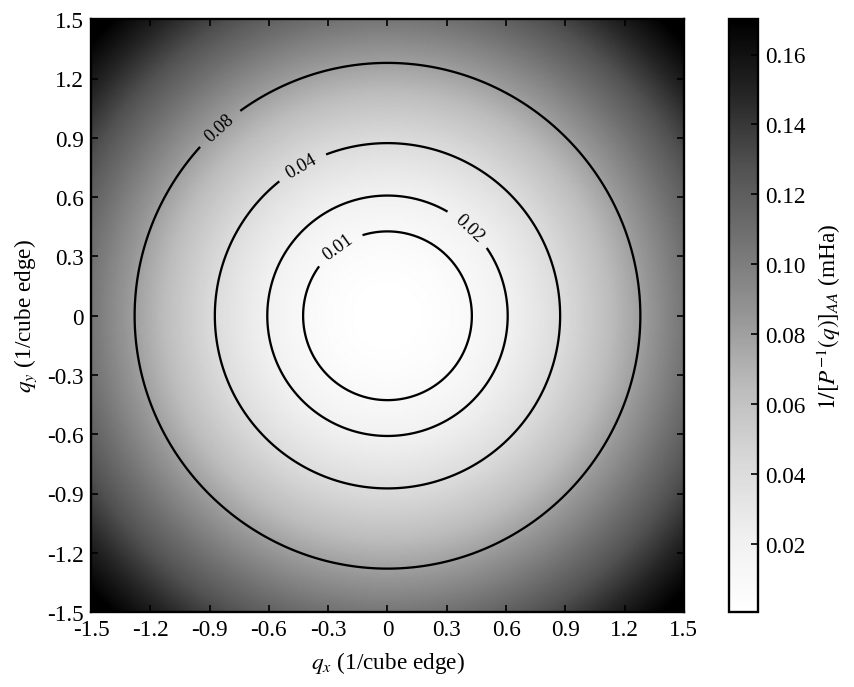

A magnet can be stiff against short waves and soft against long ones. In this model crystal, one kind of spin sits at the corners of cubes and another, pointing the opposite way, at their centres. The map shows how strongly the corner spins resist a slight sideways tilt that varies as a wave, while the centre spins adjust freely. It is calculated approximately, just at the temperature where magnetic order sets in. The wave runs in the $xy$ plane with wavelength $2\pi/q$, where $q$ is the distance from the middle of the map.

At the middle, all spins turn together. No direction is preferred, so the stiffness is zero. How does it grow from there? Compare the radii of the rings marked 0.01 and 0.04: four times the stiffness needs about twice the $q$. So, for long waves,

$$\text{stiffness}\approx Dq^2 .$$

Now take a wave 100 cube edges long. Its $q=2\pi/100\approx0.063$ lies deep in the white, where the shading is no help. Read the radius $q_1$ of the 0.01 ring and scale down:

$$0.01\ \text{mHa}\times\left(\frac{0.063}{q_1}\right)^2\approx0.0002\ \text{mHa}.$$

(1 mHa is a thousandth of a hartree, the atomic unit of energy.) Ten times the wavelength would leave a hundredth of this stiffness.